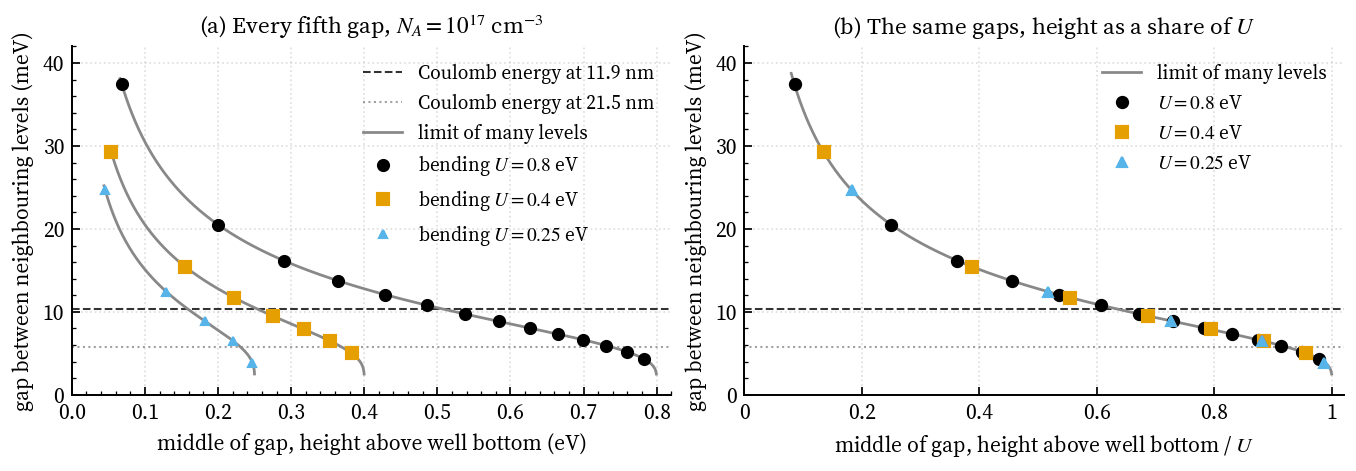

A p-type silicon surface whose bands are bent down by an energy $U$ holds electrons in a well between the oxide and the edge of the depletion layer. Each marker in the figure is the gap between two neighbouring levels for motion perpendicular to the surface. The levels are semiclassical, for a hard oxide wall, a sharp depletion edge and an electron mass $m=0.916\,m_e$. The markers start at the lowest gap and then show every fifth one.

Follow the 20 meV gridline across panel (a). It meets the three curves at heights in the ratio of the three bendings. The same holds along any other horizontal line that cuts all three, which is why dividing each height by its own $U$ brings the markers onto the single curve of panel (b). At fixed doping, the gap depends on the fraction $s$ of the well's depth at which it lies, and not on the depth itself.

The reason is a property of uniform charge. The acceptor density $N_A$ fixes the curvature of the potential, so every well at this doping is a piece of the same inverted parabola, and deeper wells keep a longer piece. Let $u$ be the distance from the depletion edge. A classical electron in the well obeys

$$\ddot u=\Omega^2u,\qquad \Omega^2=\frac{e^2N_A}{\epsilon\epsilon_0 m},$$

where $\epsilon=11.7$ is the relative permittivity. This equation is linear: stretch the well and the orbit by a common factor, and the travel time stays the same. The energies grow by the square of that factor, so the stretched orbit lies at the same $s$. Since a semiclassical gap is Planck's constant divided by the period of the round trip, it too is unchanged. Starting from rest at its turning point, the electron moves towards the wall as $\cosh\Omega t$, which gives

$$\Delta(s)=\frac{\pi\hbar\Omega}{\operatorname{arccosh}\!\left(1/\sqrt{1-s}\right)}.$$

The denominator equals 1 at $s=0.58$. Read the curve of panel (b) there and you have $\pi\hbar\Omega$, the one energy that sets the vertical scale. It also counts the levels, because the semiclassical total is $N\approx U/(\pi\hbar\Omega)$. Divide 0.8 eV by your reading, and compare the result with five times the number of black markers.

**Changing the doping.** The law now lets one curve serve for other wells. Take the question of how much of the ladder survives the graininess of the acceptors. The dashed line marks the Coulomb energy of a single acceptor at 11.9 nm, the mean distance to the nearest neighbour for random placement at $N_A=10^{17}\ \mathrm{cm^{-3}}$. Where the curve lies below this line, one nearby acceptor can disturb a level by more than its distance to the next. This is a lenient test, since many acceptors together can produce a potential several times larger.

Raise the doping tenfold and keep $U=0.8$ eV. Two things change:

- All gaps at given $s$ grow as $\sqrt{N_A}$, by a factor of 3.16.
- The acceptors move closer together as $N_A^{-1/3}$, so the Coulomb energy grows by a factor of 2.15.

Only the ratio matters for the crossing. Leave the curve where it is, and lower the dashed line by $2.15/3.16=0.68$, from 10.3 to 7.0 meV. In panel (b) the crossing slides to the right, to about $s=0.85$. Heavier doping strengthens the disorder, yet a larger fraction of the well passes the test, because the gaps grow faster than the disturbance.

The number of levels tells the other half. In the original well, six black markers lie above the dashed line. The sixth is gap number 26 and the seventh is number 31, so between 26 and 30 gaps pass. With the line at 7.0 meV, ten markers lie above it, which means 46 to 50 gaps out of 70. But the more heavily doped well has fewer levels by the factor 3.16, and that leaves about 15. The cleaner fraction grows while the number of clean gaps falls by nearly half.

**Where the scaling ends.** The argument needs an energy scale set by $U$ alone. At room temperature, holes spill into the depletion edge and weaken the curvature within a few $kT$ of the top of the well, with $kT=26$ meV. That region is a small part of a well 0.8 eV deep and a large part of one 0.25 eV deep, so there the three sets of markers would no longer share a curve.

**A case to finish.** Four of silicon's six valleys have the mass $0.19\,m_e$ for motion perpendicular to this surface. Return to $N_A=10^{17}\ \mathrm{cm^{-3}}$ and $U=0.8$ eV. The acceptors are unchanged, while the gaps grow as $m^{-1/2}$. Find the new height of the dashed line on the existing plot, read off the crossing, and convert its distance from $s=1$ into units of $kT$. Then decide whether the sharp-edge model can be trusted to place that crossing at 300 K.